\section{Density of states, heat capacity and coupling of hot electrons}

Let $g(\varepsilon)$ be the electronic density of states per volume for both spins, independent of temperature, with $\varepsilon$ counted from the bottom of the free-electron band. All electrons share one Fermi function $f$ with temperature $T_e$ and chemical potential $\mu$; the phonons have temperature $T_l$. The coupling $G$ is defined by
\begin{equation}
\frac{dU_e}{dt}=C_e\frac{dT_e}{dt}=G\,(T_l-T_e),
\end{equation}
where $U_e$ is the electronic energy per volume. The electron number fixes $\mu(T_e)$ through $\int g f\,d\varepsilon=\text{const}$. With
\begin{equation}
A_k=\int g(\varepsilon)(\varepsilon-\mu)^k\left(-\frac{\partial f}{\partial\varepsilon}\right)d\varepsilon ,
\end{equation}
this condition gives $d\mu/dT_e=-A_1/(T_eA_0)$, and therefore
\begin{equation}
C_e=\int g\,\varepsilon\,\frac{df}{dT_e}\,d\varepsilon=\frac{1}{T_e}\left(A_2-\frac{A_1^2}{A_0}\right).
\end{equation}

\subsection{The model}

The reference is an aluminium wiring line treated as a free-electron metal with an assumed electron density $n$ of 180 nm$^{-3}$. Its density of states is $g_s=g_F\sqrt{\varepsilon/E_F}$, with
\begin{equation}
E_F=\frac{\hbar^2(3\pi^2n)^{2/3}}{2m_e},\qquad g_F=\frac{3n}{2E_F},
\end{equation}
so that $E_F$ is 11.6 eV. To expose the part played by $d$ states, a second model adds to this band a rectangular $d$ block, filled at $T_e=0$. Its density of states is $g_d=\eta g_F$ between 5 eV and 2 eV below $E_F$, with $\eta=$ 5; these three values are assumed. The total is $g=g_s+g_d$.

The phonon coupling at the Fermi level is described by the spectral function
\begin{equation}
\alpha^2F(\Omega)=\frac{2}{\hbar g_FV}\sum_{kk'}|M_{kk'}|^2\,\delta(E_F-\varepsilon_k)\,\delta(E_F-\varepsilon_{k'})\,\delta(\Omega-\omega_{k'-k}),
\end{equation}
where $V$ is the volume and the sum covers one spin. Its moments are $\lambda=2\int\alpha^2F\,\Omega^{-1}d\Omega$ and $\lambda\langle\omega^2\rangle=2\int\alpha^2F\,\Omega\,d\Omega$. An assumed form $\alpha^2F\propto\Omega^2$ up to $k_B\Theta/\hbar$ gives $\langle\omega^2\rangle=(k_B\Theta/\hbar)^2/2$. The compiled Debye temperature $\Theta$ of aluminium is 428 K (Wikipedia), and $\lambda=$ 0.4 is assumed.

\subsection{A wrong attempt}

\textbf{The argument and the answer in this subsection are wrong.} An electron at energy $\varepsilon$ scatters to a state at almost the same energy. The number of pairs of initial and final states is proportional to $g^2(\varepsilon)$. Each pair is given the coupling strength found at the Fermi level, so that
\begin{equation}
G_{\rm wrong}=\frac{\pi\hbar k_B\lambda\langle\omega^2\rangle}{g_F}\int g^2(\varepsilon)\left(-\frac{\partial f}{\partial\varepsilon}\right)d\varepsilon .
\end{equation}
For the band with the $d$ block at $T_e=$ 15000 K, number conservation puts $\mu$ at 0.602 eV above $E_F$. The integral then gives $G_{\rm wrong}=$ 1.91 J cm$^{-3}$ K$^{-1}$ ps$^{-1}$. This is 4.58 times the low-temperature value $G_0=\pi\hbar k_B\lambda\langle\omega^2\rangle g_F$.

\subsection{The symptom}

Let every matrix element that involves a $d$ state tend to zero, while the $d$ electrons keep the common Fermi function. Transitions within the free-electron band are then the only ones that pass energy to the lattice. Since $g_s^2$ is linear in $\varepsilon$, integration by parts gives
\begin{equation}
\frac{G_{ss}}{G_0}=\frac{k_BT_e}{E_F}\ln\left(1+e^{\mu/k_BT_e}\right),
\end{equation}
which equals 1.05. The wrong formula still returns 4.58, because it contains no quantity that registers the change. It assigns heat flow to states that exchange no energy with phonons.

\subsection{The faulty line}

The fault is the sentence that gives each pair the coupling strength found at the Fermi level. The factor $g^2(\varepsilon)$ follows from counting pairs if the averaged squared matrix element is independent of energy. In the second model the states at $E_F$ belong to the free-electron band, so $\lambda$ carries no information about the $d$ block.

\subsection{The mended derivation}

Replace $E_F$ in the two electronic delta functions of $\alpha^2F$ by $\varepsilon$ and $\varepsilon'$. Assume that the result factorises as $\alpha^2F(\Omega)K(\varepsilon,\varepsilon')/g_F^2$, with $K(E_F,E_F)=g_F^2$. Write $f_+=f(\varepsilon+\hbar\Omega)$, and let $N_l$ and $N_e$ be the Bose functions at $T_l$ and $T_e$. Absorption minus emission gives, by the golden rule,
\begin{equation}
\begin{split}
\frac{dU_e}{dt}=\frac{2\pi}{g_F}\int d\Omega\,\alpha^2F\,\hbar\Omega\int d\varepsilon\,K(\varepsilon,\varepsilon+\hbar\Omega)\\
\times\left[f(1-f_+)N_l-f_+(1-f)(N_l+1)\right].
\end{split}
\end{equation}
The identity $f_+(1-f)=(f-f_+)N_e$ turns the bracket into $(f-f_+)(N_l-N_e)$. To leading order in $\hbar\Omega$,
\begin{equation}
f-f_+\to\hbar\Omega\left(-\frac{\partial f}{\partial\varepsilon}\right),\qquad N_l-N_e\to\frac{k_B(T_l-T_e)}{\hbar\Omega}.
\end{equation}
The next term of $N_l-N_e$ is smaller by the factor $(\hbar\Omega)^2/(12k_B^2T_eT_l)$, which is 0.0034 for $\hbar\Omega=k_B\Theta$ and $T_l=$ 300 K. With $K(\varepsilon)=K(\varepsilon,\varepsilon)$ the coupling becomes
\begin{equation}
G=\frac{\pi\hbar k_B\lambda\langle\omega^2\rangle}{g_F}\int K(\varepsilon)\left(-\frac{\partial f}{\partial\varepsilon}\right)d\varepsilon .
\end{equation}
An energy-independent matrix element means $K=g^2$ and restores the earlier formula. For the $d$ block, assume instead that the averaged squared matrix elements for $ss$, $sd$ and $dd$ pairs stand in the ratio $1:r:r^2$, with $r=$ 0.3. Then
\begin{equation}
K=(g_s+r g_d)^2 .
\end{equation}
For $0\le r<1$ this lies below $g^2$ wherever $g_d>0$, so the wrong formula overestimates the $d$ contribution.

If $g$ and $K$ vary smoothly around $E_F$, and $k_BT_e$ is small compared with the energy scale of their variation and with the distance from $E_F$ to any band or block edge, the Sommerfeld expansion applies. Number conservation gives $\mu=E_F-(\pi^2/6)(k_BT_e)^2g'/g$, and to order $T_e^2$
\begin{equation}
\frac{G}{G_0}=1+\frac{\pi^2}{6}(k_BT_e)^2\left[\frac{K''}{K}-\frac{K'g'}{Kg}\right]_{E_F}.
\end{equation}
For $K=g^2$ the bracket is $2g''/g$, so $G$ initially falls when $E_F$ sits at a maximum of $g$ with $g''<0$. The same expansion of $A_0$, $A_1$ and $A_2$ yields
\begin{equation}
C_e=\frac{\pi^2}{3}k_B^2T_eg_F\left\{1+\pi^2(k_BT_e)^2\left[\frac{7g''}{10g}-\frac{g'^2}{2g^2}\right]_{E_F}\right\}.
\end{equation}
For the free-electron reference the relative corrections are $-(\pi^2/12)(k_BT_e/E_F)^2$ in $G$ and $-(3\pi^2/10)(k_BT_e/E_F)^2$ in $C_e/T_e$. The separated $d$ block does not enter the derivatives at $E_F$; the full integrals contain its contribution.

\subsection{The size of the error}

At $T_e=$ 15000 K the full integrals give the following values.

\begin{center}
\begin{tabular}{lcc}
Quantity & Reference & With $d$ block\\ \hline
$C_e$ (J cm$^{-3}$ K$^{-1}$) & 1.31 & 2.70\\
$G/G_0$, mended & 0.990 & 1.56\\
$G/G_0$, from $g^2$ & 0.990 & 4.58
\end{tabular}
\end{center}

In the aluminium reference $g_d=0$ and $K=g_s^2=g^2$: the error vanishes, and agreement there cannot validate the treatment of $d$ states. With the block, the mended coupling is 0.649 J cm$^{-3}$ K$^{-1}$ ps$^{-1}$. It still exceeds $G_0$, since thermal smearing opens transitions in the block below $E_F$. The wrong value is too large by a factor of 2.94, and its $d$ contribution, the part beyond $G_{ss}$, by a factor of 6.96.

The wrong coupling from $g^2$ is compared with the mended coupling and with the free-electron part $G_{ss}$, all divided by $G_0$ and plotted against $T_e$ for the band with the $d$ block. The block stays between 5 and 2 eV below $E_F$, with $\eta=$ 5 and $r=$ 0.3. The three curves nearly coincide at low $T_e$ and separate as thermal smearing reaches the block, the wrong one rising much more steeply than the mended one.

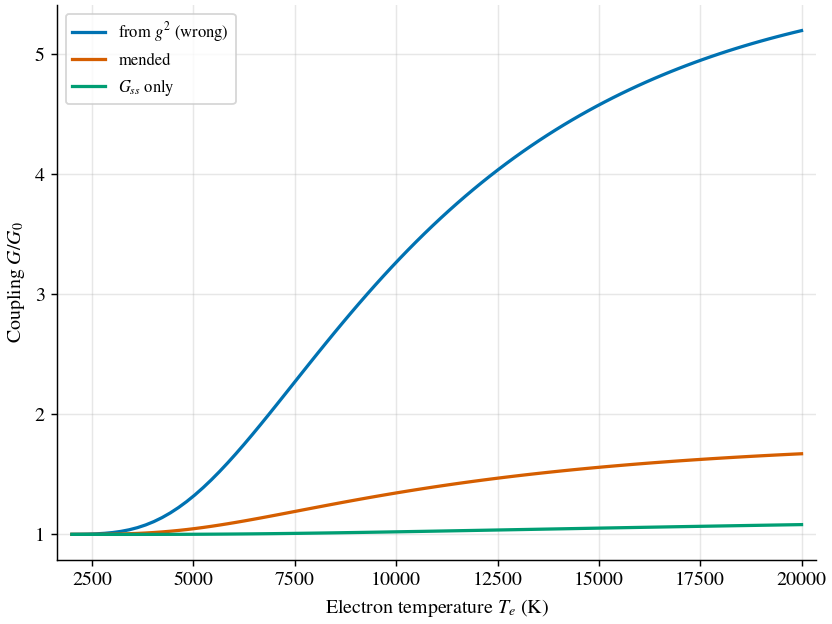

The heat capacity contains no matrix element and is unchanged by the correction. The momentary relaxation time $C_e/G$ is therefore 4.17 ps, whereas the wrong coupling gives 1.42 ps.